The von Weizsäcker lower bound on the kinetic energy density

A meta-GGA is an exchange-correlation functional whose energy density at a point depends on the electron density n, on its gradient, and on the kinetic energy density τ of the occupied orbitals. The first two inputs set a floor under the third. In Hartree atomic units (ħ = m_e = 1) the floor is the von Weizsäcker kinetic energy density τ_W = |∇n|²/(8n). We prove that τ ≥ τ_W by writing the difference as a sum of squares, find the condition for equality, and evaluate each term for the two lowest subbands of a model silicon inversion layer.

1. Premises and definitions

(P1) The electrons occupy spin orbitals, each a spatial function φ_p(r) multiplied by a spin-up or spin-down state. The index p runs over spin orbitals, so a spatial function that holds both spins appears twice. The functions may be complex, and they are continuously differentiable in the region considered.

(P2) Each orbital has an occupation f_p with 0 < f_p ≤ 1, and empty orbitals are left out. This covers both full occupation and Fermi–Dirac occupation at a finite temperature.

(P3) The set of orbitals is finite, or else the sums for n and τ below converge uniformly near the point considered. The sums that follow may then be rearranged, and n may be differentiated term by term.

(P4) Motion along each Cartesian direction μ has a constant positive mass m_μ, and we write λ_μ = ħ²/(2m_μ). For Kohn–Sham orbitals all three masses equal the electron mass m_e, so that λ_μ = 1/2 in atomic units. For envelope functions in a semiconductor they are the effective masses along the principal axes.

(P5) The density is positive at the point considered.

With ∂_μ the derivative along direction μ, the density and the kinetic energy density are

n = Σ_p f_p |φ_p|²,   (1)

τ = Σ_μ λ_μ G_μ,  where  G_μ = Σ_p f_p |∂_μ φ_p|².   (2)

Equation (2) fixes our convention: τ is built from squared first derivatives and includes the factor 1/2, so in atomic units τ = (1/2) Σ_p f_p |∇φ_p|².

The von Weizsäcker kinetic energy density is defined as

τ_W = Σ_μ λ_μ (∂_μ n)²/(4n).   (3)

Since ∂_μ √n = (∂_μ n)/(2√n), this is the value that (2) gives for the single real function √n taken with unit weight. With λ_μ = 1/2 it becomes |∇n|²/(8n).

2. The difference as a sum of squares

Both (2) and (3) are sums over directions, so we can treat one direction at a time. In steps 1 to 4 we drop the index μ and write a prime for ∂_μ. An asterisk denotes the complex conjugate.

Step 1. Relate the slope of the density to the orbitals. Define

P = Σ_p f_p φ_p* φ_p′.

The product rule applied to (1) gives

n′ = Σ_p f_p (φ_p* φ_p′ + φ_p φ_p*′) = P + P* = 2 Re P.

The imaginary part of P defines the particle current density along this direction, j = (ħ/m) Im P. Adding the squares of the real and imaginary parts gives

|P|² = n′²/4 + m²j²/ħ².   (4)

Step 2. Measure how much two orbitals differ in shape. For each pair define the Wronskian

W_pq = φ_p φ_q′ − φ_q φ_p′.   (5)

Where φ_p is nonzero, the quotient rule gives W_pq = φ_p² (φ_q/φ_p)′. The Wronskian therefore vanishes where the ratio of the two orbitals is stationary. It changes sign when p and q are exchanged, and W_pp = 0.

Step 3. Square the Wronskian. Multiplying (5) by its complex conjugate gives four terms:

|W_pq|² = |φ_p|² |φ_q′|² + |φ_q|² |φ_p′|² − (φ_p* φ_p′)(φ_q* φ_q′)* − (φ_p* φ_p′)* (φ_q* φ_q′).

Each term is a factor that depends on p multiplied by a factor that depends on q.

Step 4. Sum over pairs. Multiply by f_p f_q and let p and q run independently over all orbitals. Each double sum splits into a product of two single sums. The first and second terms each give nG, and the third and fourth each give −|P|². Hence

Σ_pq f_p f_q |W_pq|² = 2nG − 2|P|².   (6)

This is Lagrange's identity with weights f_p. By (P5) we may divide by 2n. Solving for G and inserting (4) gives

G = n′²/(4n) + m²j²/(ħ²n) + (1/(2n)) Σ_pq f_p f_q |W_pq|².   (7)

Step 5. Restore the directions. Multiply (7) by λ_μ and sum over μ. The left side becomes τ by (2), and the first term on the right becomes τ_W by (3). In the second term, λ_μ m_μ²/ħ² = m_μ/2. The result is

τ = τ_W + τ_j + Δ,   (8)

with a current term and a pair term,

τ_j = Σ_μ m_μ j_μ²/(2n),

Δ = Σ_μ Δ_μ,  where  Δ_μ = (λ_μ/(2n)) Σ_pq f_p f_q |W_pq,μ|².   (9)

Here W_pq,μ is the Wronskian (5) taken along direction μ.

For real orbitals P is real and the current term vanishes. If in addition every f_p = 1 and every λ_μ = 1/2, equation (8) reduces to

τ − τ_W = (1/(4n)) Σ_pq |φ_p ∇φ_q − φ_q ∇φ_p|².   (10)

The double sum counts each pair twice. Written over the pairs p < q, it carries the prefactor 1/(2n).

3. The bound and the condition for equality

Every term of τ_j and Δ is a squared magnitude multiplied by a positive factor. It follows that

τ ≥ τ_W + τ_j ≥ τ_W ≥ 0.   (11)

Where τ > 0 we may divide by τ, and the ratio z obeys

0 ≤ z = τ_W/τ ≤ 1.   (12)

Where τ = 0, equation (11) forces τ_W = 0 and the ratio is undefined.

The range of validity is (P1) to (P5). The proof used neither a Schrödinger equation nor the orthogonality of the orbitals, so the bound holds for trial orbitals as well as for self-consistent ones. It also holds for any subset of the orbitals, such as one spin channel, provided n and τ are formed from the same subset.

The lower end, z = 0, is reached where ∇n = 0 and τ > 0, as (3) shows.

The upper end, z = 1, requires both τ_j = 0 and Δ = 0. Because all the weights in (9) are positive, Δ = 0 makes every Wronskian vanish in every direction. Since n > 0, at least one orbital is nonzero at the point; label it 1. Along a given direction, W_1q = 0 then reads

φ_q′ = γ φ_q for every q,  with γ = φ_1′/φ_1.

Inserting this in the definition of P gives P = γn. With no current, P is real and equals n′/2, so γ = n′/(2n). Collecting the three directions,

∇φ_q = φ_q ∇n/(2n) for every q.   (13)

Conversely, inserting (13) in (2) gives G_μ = (∂_μ n)²/(4n), which means τ = τ_W. Equality therefore holds at a point if and only if (13) holds there. This is a condition on the values and slopes at that point, and it leaves the orbitals free to differ elsewhere.

Now let equality hold throughout a connected open region in which n > 0. By (13),

∇(φ_q/√n) = [∇φ_q − φ_q ∇n/(2n)]/√n = 0.

A function with zero gradient on a connected open region is constant, so

φ_q = c_q √n   (14)

with constants c_q. Differentiating (14) returns (13). Thus τ = τ_W throughout the region if and only if one real spatial shape carries the whole density there.

If the region is all of space and the orbitals are orthonormal, two orbitals of the same spin cannot both be multiples of √n. Equality everywhere then allows at most one orbital per spin, and hence at most two electrons.

4. Consequences for a meta-GGA

This section uses atomic units with λ_μ = 1/2. By (12), a functional that takes z as an input needs to be defined on the interval from 0 to 1 and no further.

A second way to express the bound uses the kinetic energy density τ_unif of the spin-unpolarized uniform electron gas, the reduced gradient s and a scaled excess α:

τ_unif = (3/10)(3π²)^(2/3) n^(5/3),

s = |∇n|/[2(3π²)^(1/3) n^(4/3)],

α = (τ − τ_W)/τ_unif.

The bound states that α ≥ 0. Substituting the definition of s in τ_W gives τ_W = (5/3)s² τ_unif, and therefore

z = 5s²/(5s² + 3α).   (15)

At a stationary point of the density s = 0, so z = 0 for every positive α. At such a point α still distinguishes different values of τ, while z does not.

The bound also gives a way to remove the spurious correlation of an electron with itself. Let ζ = (n↑ − n↓)/n be the spin polarization, and multiply a correlation energy density by the factor 1 − ζ²z. For one electron in a real orbital, ζ² = 1 and z = 1, so the correlation energy vanishes, as it must for a single particle. For a uniform gas z = 0, and the energy is unchanged. In every other case (12) keeps the factor between 0 and 1, so it cannot reverse the sign of the energy density.

For one electron in a complex orbital, Δ = 0 but τ_j is positive wherever current flows, and there z < 1. By (8), the ratio τ_W/(τ − τ_j) equals 1 for such an orbital wherever its denominator is nonzero. By (11), it too lies between 0 and 1 for any set of orbitals.

5. Two subbands of an inversion layer

The model. Let x be the depth below the oxide interface and ρ the position in the interface plane. We assume an infinite barrier at x = 0 and a uniform field of magnitude F in the semiconductor, so that the potential energy is eFx, with e the elementary charge. The electrons belong to g_v equivalent valleys, with mass m_x along the depth and m_∥ in the plane. The model keeps the two lowest subbands of these valleys, a = 0 and a = 1, and takes all other states as empty.

The orbitals are the envelope functions

φ = χ_a(x) exp(i k·ρ)/√A,

where A is a large area with periodic boundaries, k is the in-plane wave vector measured from the valley minimum, and χ_a is real and normalized. The index p now stands for subband, wave vector, spin and valley. In what follows, n and τ are the density and kinetic energy density of these envelopes, and a prime means d/dx.

The subbands. The depth functions obey

−λ_x χ_a″ + eFx χ_a = E_a χ_a,  with χ_a(0) = 0.   (16)

Introduce the length ℓ = (λ_x/(eF))^(1/3) and the energy E_s = eFℓ = λ_x/ℓ². In the variable u = x/ℓ − E_a/E_s, equation (16) becomes Airy's equation d²χ/du² = uχ, whose decaying solution is Ai(u). The wall condition puts a zero of Ai at x = 0. Denoting the first two zeros by −b_0 and −b_1, and the derivative of Ai with respect to its argument by Ai′, we have

E_a = b_a E_s,  χ_a(x) = Ai(x/ℓ − b_a)/[√ℓ Ai′(−b_a)].   (17)

The normalization follows because Ai² is the derivative of u Ai² − Ai′², so its integral from −b_a to infinity is Ai′(−b_a)². With this choice both functions leave the wall with the same slope, ℓ^(−3/2).

The occupations. The in-plane kinetic energy is ε = ħ²k²/(2m_∥). The number of states per area in a ring of width dk is 2g_v · 2πk dk/(2π)², which equals D dε with

D = g_v m_∥/(πħ²).

At temperature T and Fermi energy E_F, put η_a = (E_F − E_a)/(k_B T), where k_B is Boltzmann's constant. Integrating the Fermi–Dirac occupation over ε, first alone and then multiplied by ε, gives the sheet density N_a and the in-plane kinetic energy per area K_a of each subband:

N_a = D k_B T ln(1 + exp η_a),

K_a = D (k_B T)² ∫₀^∞ v dv/[1 + exp(v − η_a)].   (18)

Here v = ε/(k_B T). The Fermi energy is fixed by N_0 + N_1 = N_s, the total sheet density.

The terms of the identity. Definitions (1) to (3) give

n = N_0 χ_0² + N_1 χ_1²,

τ = λ_x (N_0 χ_0′² + N_1 χ_1′²) + K_0 χ_0² + K_1 χ_1²,

τ_W = λ_x (N_0 χ_0 χ_0′ + N_1 χ_1 χ_1′)²/n.   (19)

No current flows along x, because the χ_a are real. None flows in the plane, because k and −k are equally occupied. Hence τ_j = 0.

Along x, two states of the same subband have zero Wronskian. Two states of different subbands have |W_pq|² = w²/A², where

w = χ_0 χ_1′ − χ_1 χ_0′.

The occupations in subband a add up to N_a A, and each pair is counted twice. The double sum in (9) is therefore 2N_0 N_1 w², and

Δ_x = λ_x N_0 N_1 w²/n.   (20)

In the plane there is neither a density gradient nor a current, so by (7) the whole in-plane kinetic energy density belongs to the pair term:

Δ_∥ = K_0 χ_0² + K_1 χ_1².   (21)

Identity (8) now reads τ = τ_W + Δ_x + Δ_∥. If the upper subband is emptied, Δ_x vanishes but Δ_∥ remains. A single subband thus has z < 1 inside the layer, because its states share one depth profile but differ in their plane-wave factors.

The sign of w. Differentiating w and using (16) gives

w′ = χ_0 χ_1″ − χ_1 χ_0″ = −(E_1 − E_0) χ_0 χ_1/λ_x.   (22)

The function χ_0 is positive for x > 0. The function χ_1 is positive up to its single node, at x = (b_1 − b_0)ℓ, and negative beyond it. So w starts from zero at the wall, falls until the node, and then rises toward its limit of zero at infinite depth. It is therefore negative at every finite positive depth. With both subbands occupied, Δ_x is strictly positive for all x > 0.

The limit at the wall. For small x, both χ_a approach x/ℓ^(3/2). Equation (19) then shows that τ_W tends to λ_x N_s/ℓ³ = eFN_s. By (21), Δ_∥ starts as (K_0 + K_1)x²/ℓ³. By (22), w starts as x³, so Δ_x starts as x⁴. To leading order,

1 − z = [(K_0 + K_1)/(N_s E_s)] (x/ℓ)².   (23)

The ratio z thus tends to 1 at the wall although many orbitals are occupied. The wall gives all of them the same linear rise, and the kinetic energy of that rise stays finite while the two pair terms go to zero.

6. Numerical illustration

Take T = 300 K and N_s = 3 × 10¹² cm⁻². The assumed parameters of the model are m_x = 0.9 m_e, m_∥ = 0.2 m_e, g_v = 2, and a depletion charge of N_d = 5 × 10¹¹ elementary charges per cm², placed behind the electron layer. The static dielectric constant of silicon is ε_r = 11.7 (compiled value, Ioffe Institute). The results below are those of this model.

By Gauss's law, the field falls across the electron layer from e(N_d + N_s)/(ε_r ε_0) to eN_d/(ε_r ε_0), where ε_0 is the vacuum permittivity. For the uniform field of the model we assume the mean of the two:

F = e(N_d + N_s/2)/(ε_r ε_0) = 3.09 × 10⁵ V/cm.

This gives ℓ = 1.11 nm and E_s = 34.3 meV. With b_0 = 2.338 and b_1 = 4.088, the subband energies are E_0 = 80.3 meV and E_1 = 140.4 meV.

Solving (18) for the given sheet density puts the Fermi energy at E_F = 76.1 meV. The subbands hold N_0 = 2.66 × 10¹² cm⁻² and N_1 = 3.45 × 10¹¹ cm⁻², so the upper one carries 11.5 percent of the electrons. Their in-plane kinetic energies per electron are K_0/N_0 = 30.1 meV and K_1/N_1 = 26.4 meV.

The table lists the terms divided by n, which makes them energies per electron, in meV. The total τ and the floor τ_W come from (19), and the pair terms come from (20) and (21). The three parts add up to the total, apart from rounding.

x (nm) | n (cm⁻³) | τ_W/n | Δ_x/n | Δ_∥/n | τ/n | z
0.20 | 8.54 × 10¹⁷ | 1003.8 | 0 | 29.7 | 1033.5 | 0.971
0.70 | 7.94 × 10¹⁸ | 44.0 | 0.5 | 29.8 | 74.3 | 0.592
1.41 | 1.44 × 10¹⁹ | 0 | 2.9 | 30.0 | 32.9 | 0
2.00 | 1.14 × 10¹⁹ | 5.3 | 7.4 | 30.1 | 42.8 | 0.124
3.00 | 4.55 × 10¹⁸ | 10.5 | 12.4 | 29.1 | 52.1 | 0.202
4.00 | 1.54 × 10¹⁸ | 16.4 | 5.1 | 27.5 | 49.0 | 0.335
6.00 | 4.20 × 10¹⁶ | 59.3 | 0.4 | 26.5 | 86.2 | 0.688

In the first row z is close to 1, in line with (23). The third row lies at a maximum of the density, where τ_W and z vanish and the pair terms make up all of τ. Through the four deeper rows z rises again and stays below 1.

Identity (8) splits τ in this layer into three non-negative parts, and the figure follows their shares z, Δ_x/τ and Δ_∥/τ, which add up to 1, through the depth at T = 300 K and N_s = 3 × 10¹² cm⁻². The ratio z starts from its upper bound of 1 at the wall, falls to zero at the density maximum, x = 1.41 nm, and rises again in the tail. The in-plane term dominates around that maximum, while the pair term between the subbands takes its largest share somewhat deeper, where both subbands contribute to the density.

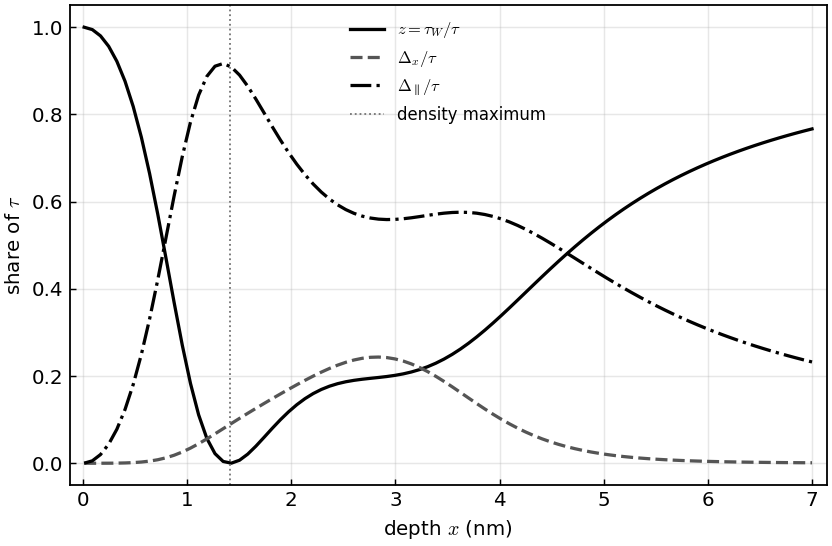

Integrating over the depth and dividing by N_s gives the mean energies per electron. The von Weizsäcker term contributes 23.6 meV, the pair term between the subbands 5.5 meV, and the in-plane pair term 29.7 meV.

The virial theorem gives their sum independently. For a linear potential with the wall at x = 0, the mean potential energy is twice the mean kinetic energy of the motion along x, so that kinetic energy is E_a/3 in subband a. The kinetic energy per electron is then

(N_0 E_0 + N_1 E_1)/(3N_s) + (K_0 + K_1)/N_s = 58.7 meV,

which equals the sum of the three contributions. In this model layer the von Weizsäcker floor accounts for 40.2 percent of the kinetic energy, and the two non-negative pair terms supply the rest.